# Convergence of the computed cell current at an electrode edge

## 1. Premises

**Cell.** The electrolyte has a uniform conductivity $\kappa$ and fills a prism of depth $L$ whose cross-section $\Omega$ is a bounded, connected polygon. The potential $\phi$ does not vary along the depth. The polygon may contain a slit, whose two faces count as separate parts of the boundary.

**Primary distribution.** There are no concentration gradients and no electrode overpotentials. The current density is $-\kappa\nabla\phi$, and conservation of charge gives

$$
\nabla^2\phi=0\ \text{in }\Omega,\qquad \phi=0\ \text{on the cathode},\qquad \phi=V\ \text{on the anode},\qquad \partial_n\phi=0\ \text{on insulators}. \tag{1}
$$

Here $V>0$ is the ohmic voltage and $\partial_n$ is the outward normal derivative. Along the boundary the two electrodes are separated by insulating segments. We take the solution that dissipates finite power. The cell current is $I$ and the conductance is $G=I/V$.

**Corners.** All corner angles are measured through the electrolyte. At one point $O$ the cathode meets an insulator at an angle $\beta$ with $\pi/2<\beta\le2\pi$. An electrode flush with an insulating wall has $\beta=\pi$. Every other electrode–insulator junction has an angle of at most $\pi/2$, and every corner between two sides of the same kind has an angle of at most $\pi$.

**Meshes.** The polygon is divided into triangles that meet edge to edge, and all corners and junctions are nodes. Nodes on a slit are doubled, except at its tip. The meshes are uniform with size $h$ in the following sense: every side is at most $2h$, every altitude is at least $c_0h$, and every angle is at least $\theta_0$, with positive $c_0$ and $\theta_0$ independent of $h$.

**Elements.** A *trial function* is continuous, linear on each triangle, zero on the cathode and equal to $V$ on the anode. The finite-element potential $\phi_h$ is the trial function that dissipates the least power. Errors of quadrature and of solving the linear equations are taken to be zero.

The letter $C$ denotes a positive constant that is independent of $h$ and may change from line to line.

## 2. The conductance error as a squared distance

Define the symmetric form

$$
B(u,v)=\kappa L\int_\Omega\nabla u\cdot\nabla v\;dS ,
$$

so that $B(v,v)$ is the power dissipated by a potential $v$. Let $v$ have a square-integrable gradient and be constant on each electrode. Green's first identity and (1) give

$$
B(\phi,v)=\kappa L\oint v\,\partial_n\phi\;ds=I\,(v_{\rm anode}-v_{\rm cathode}). \tag{2}
$$

The insulators contribute nothing because $\partial_n\phi=0$ there. The integral of $\kappa L\,\partial_n\phi$ is $I$ over the anode and $-I$ over the cathode.

Setting $v=\phi$ gives $B(\phi,\phi)=IV=GV^2$. The computed conductance is defined by the same relation:

$$
G=\frac{B(\phi,\phi)}{V^2},\qquad G_h=\frac{B(\phi_h,\phi_h)}{V^2}. \tag{3}
$$

The computed current is $I_h=G_hV$, so current and conductance have the same relative error.

Now let $v$ be any trial function. The difference $v-\phi$ vanishes on both electrodes, so (2) gives $B(\phi,v-\phi)=0$. On expanding $v=\phi+(v-\phi)$, the cross term therefore drops out:

$$
B(v,v)=B(\phi,\phi)+B(v-\phi,v-\phi).
$$

The first term on the right is the same for all trial functions. The one that minimizes the power thus also minimizes the second term, and

$$
G_h-G=\frac{\kappa L}{V^2}\,\min_v\int_\Omega|\nabla(v-\phi)|^2\,dS . \tag{4}
$$

It follows that $G_h\ge G$. Equation (4) also supplies the method for the rest of the derivation. Any one trial function gives an upper bound on the error. Any part of $\nabla\phi$ that no trial function can reproduce gives a lower bound.

## 3. The potential near the corner

Place polar coordinates $(r,\theta)$ at $O$, with the cathode along $\theta=0$ and the insulator along $\theta=\beta$. Let $x=r\cos\theta$ be the coordinate along the cathode. Choose $R$ so small that the electrolyte within the distance $R$ of $O$ is a circular sector that reaches no other corner.

The angular functions $\sin\lambda_m\theta$ vanish on the cathode. They have zero slope on the insulator if $\cos\lambda_m\beta=0$, that is, if

$$
\lambda_m=(2m+1)\lambda,\qquad \lambda=\frac{\pi}{2\beta},\qquad m=0,1,2,\dots \tag{5}
$$

The assumed range of $\beta$ corresponds to $1/4\le\lambda<1$.

These functions form a complete orthogonal set on $0<\theta<\beta$, each with squared norm $\beta/2$. When $\phi$ is expanded in them, Laplace's equation requires each radial coefficient $f_m$ to satisfy

$$
r^2f_m''+rf_m'-\lambda_m^2f_m=0 ,
$$

with solutions $r^{\lambda_m}$ and $r^{-\lambda_m}$. The power of the second solution contains $\int_0 r^{-2\lambda_m-1}dr$, which diverges, so this solution is excluded. Hence

$$
\phi=\sum_{m=0}^\infty A_m r^{\lambda_m}\sin\lambda_m\theta,\qquad
A_m=\frac{2}{\beta R^{\lambda_m}}\int_0^\beta\phi(R,\theta)\sin\lambda_m\theta\;d\theta . \tag{6}
$$

**The leading term is present.** By the strong maximum principle, $0<\phi<V$ inside the electrolyte. For $m=0$ the argument $\lambda\theta$ runs from $0$ to $\pi/2$, so the sine is positive too. The integral in (6) then shows that

$$
A_0>0 .
$$

No placement of the anode that meets the premises can remove this term. The magnitude of the current density on the cathode, $\kappa r^{-1}\partial_\theta\phi$ at $\theta=0$, therefore diverges as $\kappa\lambda A_0r^{\lambda-1}$ toward the edge.

**Bounds on the derivatives.** Since $0\le\phi\le V$, equation (6) gives $|A_m|\le2VR^{-\lambda_m}$. For $r\le R/2$ the terms of the series thus fall off geometrically, and differentiation multiplies them by factors that are polynomial in $m$. The series may be differentiated term by term, and

$$
|\phi|\le Cr^{\lambda},\qquad|\nabla\phi|\le Cr^{\lambda-1},\qquad|D^2\phi|\le Cr^{\lambda-2}, \tag{7}
$$

where $|D^2\phi|^2$ is the sum of the squares of the Cartesian second derivatives.

**Power near the edge.** The gradient of the leading term has magnitude $\lambda A_0r^{\lambda-1}$ at every angle. Within a radius $\rho$ this term dissipates

$$
\kappa L\,\beta\lambda^2A_0^2\int_0^\rho r^{2\lambda-1}dr=\frac{\pi}{4}\,\kappa LA_0^2\,\rho^{2\lambda}, \tag{8}
$$

where $\beta\lambda=\pi/2$ was used. Sections 4 and 5 show that the error (4) scales as this power does when $\rho$ is proportional to $h$.

**The other corners.** The same separation of variables applies at any other corner, of angle $\omega$. The smallest positive exponent is $\pi/(2\omega)$ at a junction and $\pi/\omega$ between sides of the same kind. By the premises it is at least $1$. A term with exponent $1$ is linear in the Cartesian coordinates and has no second derivatives. A term with exponent $\sigma>1$ has square-integrable second derivatives, because $\int_0r^{2\sigma-3}dr$ converges. Across the straight sides $\phi$ continues as a harmonic function by reflection. Thus $|D^2\phi|^2$ has a finite integral over the part of $\Omega$ outside the sector $r<R/2$.

## 4. Upper bound

As the trial function in (4) take the interpolant $\Pi\phi$, which equals $\phi$ at every node. It has the required electrode values. Let $h$ be small enough that the triangles touching $O$ lie within $r<R/2$.

**Triangles that do not touch $O$.** We use the interpolation theorem for linear elements. If the angles of a triangle $T$ are at least $\theta_0$, its sides are at most $2h$, and $\phi$ has square-integrable second derivatives on it, then

$$
\int_T|\nabla(\Pi\phi-\phi)|^2dS\le Ch^2\int_T|D^2\phi|^2dS . \tag{9}
$$

The triangles that touch $O$ have altitudes of at least $c_0h$, so together they cover the sector $r<c_0h$. All the others lie outside it. Summing (9) over these others, and using (7) for $r<R/2$, bounds their contribution by

$$
Ch^2\int_{c_0h}^{R/2}r^{2\lambda-4}\,r\,dr+Ch^2
=Ch^2\,\frac{(c_0h)^{2\lambda-2}-(R/2)^{2\lambda-2}}{2-2\lambda}+Ch^2 . \tag{10}
$$

The separate term $Ch^2$ comes from the rest of the cell. Because $\lambda<1$, the lower limit of the integral controls it, and (10) is at most $Ch^{2\lambda}$ for small $h$.

**Triangles that touch $O$.** Here the second derivatives are not square-integrable, so we estimate the two gradients separately, using

$$
|\nabla(\Pi\phi-\phi)|^2\le2|\nabla\Pi\phi|^2+2|\nabla\phi|^2 .
$$

These triangles lie within $r\le2h$. By (7) and the radial integral in (8), the integral of $|\nabla\phi|^2$ over them is at most $Ch^{2\lambda}$.

Their nodal values are at most $Ch^\lambda$ by (7), and their altitudes are at least $c_0h$, so $|\nabla\Pi\phi|\le Ch^{\lambda-1}$. Each has an area of at most $Ch^2$, and there are at most $\beta/\theta_0$ of them. The integral of $|\nabla\Pi\phi|^2$ over them is therefore at most $Ch^{2\lambda-2}h^2=Ch^{2\lambda}$.

Adding the two groups and inserting the sum in (4) gives

$$
G_h-G\le Ch^{2\lambda}. \tag{11}
$$

## 5. Lower bound

Equation (11) leaves open whether the minimizing function does better than the interpolant by a power of $h$. To settle this, consider the triangle $T_0$ that has a vertex at $O$ and one side on the cathode.

Every trial function is linear on $T_0$ and vanishes along that side. Its derivative $\partial_xv$ is therefore zero throughout $T_0$. The solution $\phi$, in contrast, has a field component parallel to the cathode. With $\partial_x=\cos\theta\,\partial_r-r^{-1}\sin\theta\,\partial_\theta$, the series (6) gives

$$
\partial_x\phi=-\lambda A_0r^{\lambda-1}\sin[(1-\lambda)\theta]+O(r^{3\lambda-1}). \tag{12}
$$

The triangle $T_0$ contains the sector $0<\theta<\theta_0$, $r<c_0h$. The integrand in (4) is a sum of squares, so restricting it to this sector and to the $x$ component cannot increase the integral. For every trial function,

$$
\int_\Omega|\nabla(v-\phi)|^2dS\ge\int_0^{\theta_0}\!\!\int_0^{c_0h}(\partial_x\phi)^2\,r\,dr\,d\theta .
$$

For the leading term of (12) the radial integral is $(c_0h)^{2\lambda}/(2\lambda)$, and the angular integral is

$$
\Theta=\int_0^{\theta_0}\sin^2[(1-\lambda)\theta]\,d\theta
=\frac{\theta_0}{2}-\frac{\sin[2(1-\lambda)\theta_0]}{4(1-\lambda)} .
$$

It is positive because $\lambda<1$. The cross term between the leading term and the remainder in (12) is of order $\int_0^{c_0h}r^{4\lambda-1}dr$, that is, $h^{4\lambda}$, and the squared remainder is of order $h^{6\lambda}$. Hence

$$
G_h-G\ge\frac{\kappa L}{V^2}\,\frac{\lambda\,\Theta}{2}\,A_0^2\,(c_0h)^{2\lambda}\left[1+O(h^{2\lambda})\right]. \tag{13}
$$

Since $A_0>0$, this single triangle forces an error of order $h^{2\lambda}$, whatever the nodal values elsewhere.

## 6. The convergence rate

By (5), $2\lambda=\pi/\beta$. Equations (11) and (13) together show that there are positive constants $c_1$ and $c_2$ such that, for all sufficiently small $h$,

$$
\boxed{\,c_1h^{\pi/\beta}\le G_h-G\le c_2h^{\pi/\beta}\,},\qquad\frac{\pi}{2}<\beta\le2\pi . \tag{14}
$$

This holds for the primary distribution in a polygonal cell with the corners specified in Section 1, for linear elements on uniform meshes, and for the conductance defined through the power by (3).

If instead $\beta\le\pi/2$, the corner at $O$ is like the other junctions. Then (9) applies to every triangle, and (4) gives $G_h-G\le Ch^2$. The cases compare as follows.

| Edge | $\beta$ | $\lambda$ | Edge current density | Conductance error |
|---|---|---|---|---|
| Wall normal to the electrode | $\pi/2$ | $1$ | finite | at most of order $h^2$ |
| Flush electrode | $\pi$ | $1/2$ | $r^{-1/2}$ | order $h$ |
| Square edge with one face insulated | $3\pi/2$ | $1/3$ | $r^{-2/3}$ | order $h^{2/3}$ |
| Thin foil with one face insulated | $2\pi$ | $1/4$ | $r^{-3/4}$ | order $h^{1/2}$ |

The number of nodes $N$ grows as $h^{-2}$, so the error in (14) is of order $N^{-\pi/(2\beta)}$. Lowering both bounds tenfold takes $10^2$ times as many nodes for a flush electrode and $10^4$ times as many for the foil.

To compare (14) with a sequence of computations, define the local order

$$
p_h=\log_2\frac{G_{2h}-G}{G_h-G}. \tag{15}
$$

The sum of $p_h$ over $J$ successive halvings is the logarithm of the ratio of the first error to the last. By (14), the mean of these orders differs from $\pi/\beta$ by at most $J^{-1}\log_2(c_2/c_1)$, and so it tends to $\pi/\beta$ as the refinement continues.

## 7. Numerical illustration: a thin shielded foil

Consider a model cell with the square cross-section $|x|<a$, $|y|<a$. The wall $x=-a$ is the anode, and the other three walls insulate. A foil of zero thickness extends along $y=0$ from the centre to the wall $x=a$. Its upper face is the cathode. Its lower face is covered up to the edge by an insulating shield, also of zero thickness.

The electrolyte surrounds the edge at the origin, so $\beta$ is 360° and $\lambda=1/4$. All other corners are right angles, and (14) predicts the order $1/2$. We take $a$ = 16 mm, $L$ = 100 mm, $V$ = 0.1 V and an assumed conductivity $\kappa$ = 50 S/m.

### The continuum conductance

A conformal map preserves the integral in (3), and with it the conductance. Let $K(\nu)$ be the complete elliptic integral of the first kind with parameter $\nu$, the square of the modulus, and put $z=x+\mathrm iy$. The Jacobi function

$$
t=\operatorname{sn}\!\left(K(\tfrac12)\,z/a\;\middle|\;\tfrac12\right)
$$

maps the upper half of the cell onto the upper half of the $t$ plane. It sends the points $z=0$, $a$, $-a$ and $-a+\mathrm ia$ to $t=0$, $1$, $-1$ and $-\sqrt2$.

The further map $\zeta=\sqrt{t/(1+t)}$ takes this half-plane to the first quadrant, with the open line $-a<x<0$, $y=0$ going to the imaginary axis. By Schwarz reflection across that line, the whole slit cell maps onto the upper half of the $\zeta$ plane. On the real axis the cathode is $0<\zeta<\zeta_c$ and the anode is $|\zeta|>\zeta_a$, where

$$
\zeta_c=1/\sqrt2,\qquad\zeta_a=\sqrt{2+\sqrt2}.
$$

Finally, the Schwarz–Christoffel map with derivative $Q^{-1/2}$, where $Q=\zeta(\zeta_c-\zeta)(\zeta_a^2-\zeta^2)$, produces a rectangle with the electrodes on opposite sides. Its conductance is $\kappa L$ times the ratio of electrode width to gap. Both lengths are complete elliptic integrals with the same prefactor, so

$$
\frac{G}{\kappa L}=\frac{\int_0^{\zeta_c}|Q|^{-1/2}d\zeta}{\int_{\zeta_c}^{\zeta_a}|Q|^{-1/2}d\zeta}=\frac{K(\nu)}{K(1-\nu)},\qquad\nu=\frac{2\zeta_c}{\zeta_a+\zeta_c}. \tag{16}
$$

This gives $\nu$ = 0.5535, $G$ = 5.252 S and $I$ = 0.5252 A.

### The finite-element conductance

Cover the cell with squares of side $h=a/n$ and cut each along a diagonal. If the potential differences along the two legs of a triangle are $\Delta_1$ and $\Delta_2$, its squared gradient is $(\Delta_1^2+\Delta_2^2)/h^2$ and its power is $\tfrac12\kappa L(\Delta_1^2+\Delta_2^2)$. The mesh is thus equivalent to a resistor network in which each grid edge receives the conductance $\kappa L/2$ from each adjoining square.

Cut the network along $y=0$ into two identical halves and use the variable $s=1-\phi_h/V$. Number the columns $j=0,\dots,2n$ from the anode and the rows $k=0,\dots,n$ from the cut. Off the cut, the node equations of either half are solved by the modes

$$
\sin(q_mj)\,\frac{\cosh[\mu_m(n-k)]}{\cosh(\mu_mn)},\qquad q_m=\frac{(2m-1)\pi}{4n},\qquad\cosh\mu_m=2-\cos q_m,
$$

with $m=1,\dots,2n$. The relation between $\mu_m$ and $q_m$ makes each value the mean of its four neighbours. The modes vanish on the anode and are even about the insulating walls $j=2n$ and $k=n$.

Put $w_j=1$ for $j<2n$ and $w_{2n}=1/2$. In units of $\kappa LV$, a mode draws at node $j$ of the cut the current $w_jg_m\sin q_mj$. Adding the currents in the edges normal to the cut and along it gives

$$
g_m=\left(1-\frac{\cosh[\mu_m(n-1)]}{\cosh\mu_mn}\right)+(1-\cos q_m)=\sinh\mu_m\tanh\mu_mn .
$$

The sines are orthogonal with the weights $w_j$ and have squared norm $n$. A half with the values $\mathbf s=(s_1,\dots,s_{2n})$ on the cut therefore dissipates $\kappa LV^2\,\mathbf s^{\mathsf T}\Lambda\mathbf s$, where

$$
\Lambda_{jj'}=\frac{w_jw_{j'}}{n}\sum_{m=1}^{2n}g_m\sin(q_mj)\sin(q_mj').
$$

Let $\mathbf s$ denote the values of the lower half. The upper half shares them for $j<n$ and has the cathode value $s_n=1$ for $j\ge n$. Its values are thus $P\mathbf s$, with $(P\mathbf s)_j=s_{\min(j,n)}$. The total power is $\kappa LV^2\,\mathbf s^{\mathsf T}M\mathbf s$, where $M=\Lambda+P^{\mathsf T}\Lambda P$. At its minimum under the constraint $s_n=1$, all components of $M\mathbf s$ except the $n$th vanish, which gives

$$
G_h=\frac{\kappa L}{(M^{-1})_{nn}}. \tag{17}
$$

### Results

The table lists the conductance (17), its relative error $\varepsilon=(G_h-G)/G$ against (16), and the local order (15).

| $n$ | $h$ (mm) | $G_h$ (S) | $\varepsilon$ (%) | $\varepsilon\sqrt{a/h}$ | $p_h$ |
|---|---|---|---|---|---|
| 1 | 16 | 8.536 | 62.5 | 0.625 | – |
| 2 | 8.0 | 7.483 | 42.5 | 0.601 | 0.557 |
| 4 | 4.0 | 6.773 | 29.0 | 0.579 | 0.553 |
| 8 | 2.0 | 6.300 | 20.0 | 0.565 | 0.537 |
| 16 | 1.0 | 5.980 | 13.9 | 0.555 | 0.525 |

Every computed conductance exceeds $G$, as (4) requires, and the last local order is within $1/20$ of the predicted $1/2$. The finest mesh gives a current of 0.5980 A, against the continuum value of 0.5252 A. The last halving changes the conductance by 6.09 % of $G$, which is less than half of the error that remains.

A line of slope $1/2$, drawn through the finest mesh, passes close to all five errors when $\varepsilon$ is plotted against $h$ on logarithmic axes, with $a$ = 16 mm and $\beta$ = 360° held fixed. The two steeper lines start from the coarsest mesh and show how the error would fall with the order $h$ of a flush electrode or the order $h^2$ of a smooth solution. At $h$ = 1.0 mm they reach 3.9 % and 0.24 %, whereas the error for the foil is still 13.9 %.

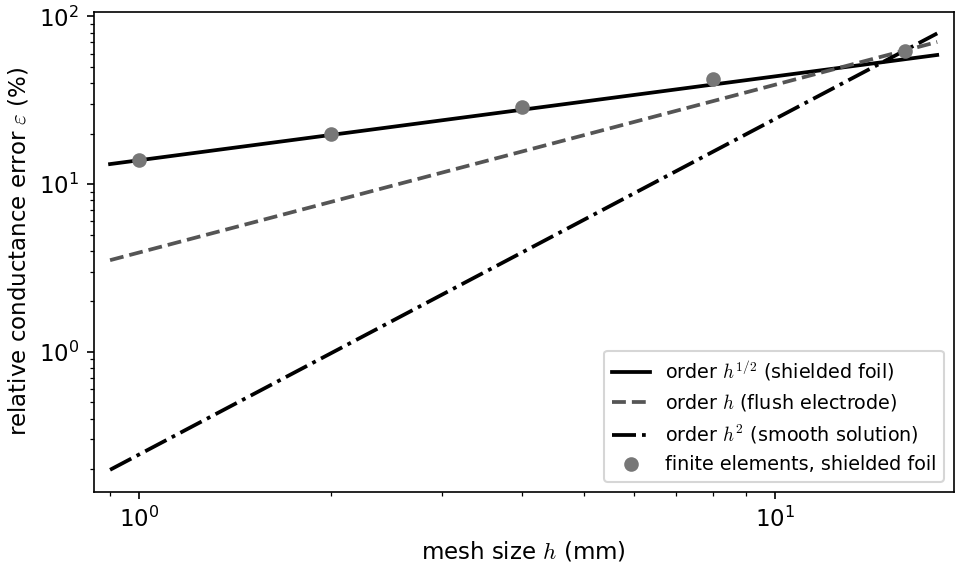

Fitting the form $G_{\rm ext}+Ch^p$ to the two finest meshes gives the extrapolated conductance

$$
G_{\rm ext}=G_h-\frac{G_{2h}-G_h}{2^p-1}.
$$

With the exponent $p=2$ of a smooth solution, the result is 5.873 S. This is too high by 11.8 % and retains more than three quarters of the error of the finest mesh. With the exponent $p=\pi/\beta=1/2$ of the shielded edge, the result is 5.208 S. This differs from $G$ by 0.84 %, less than one fifth of the error of the finest mesh.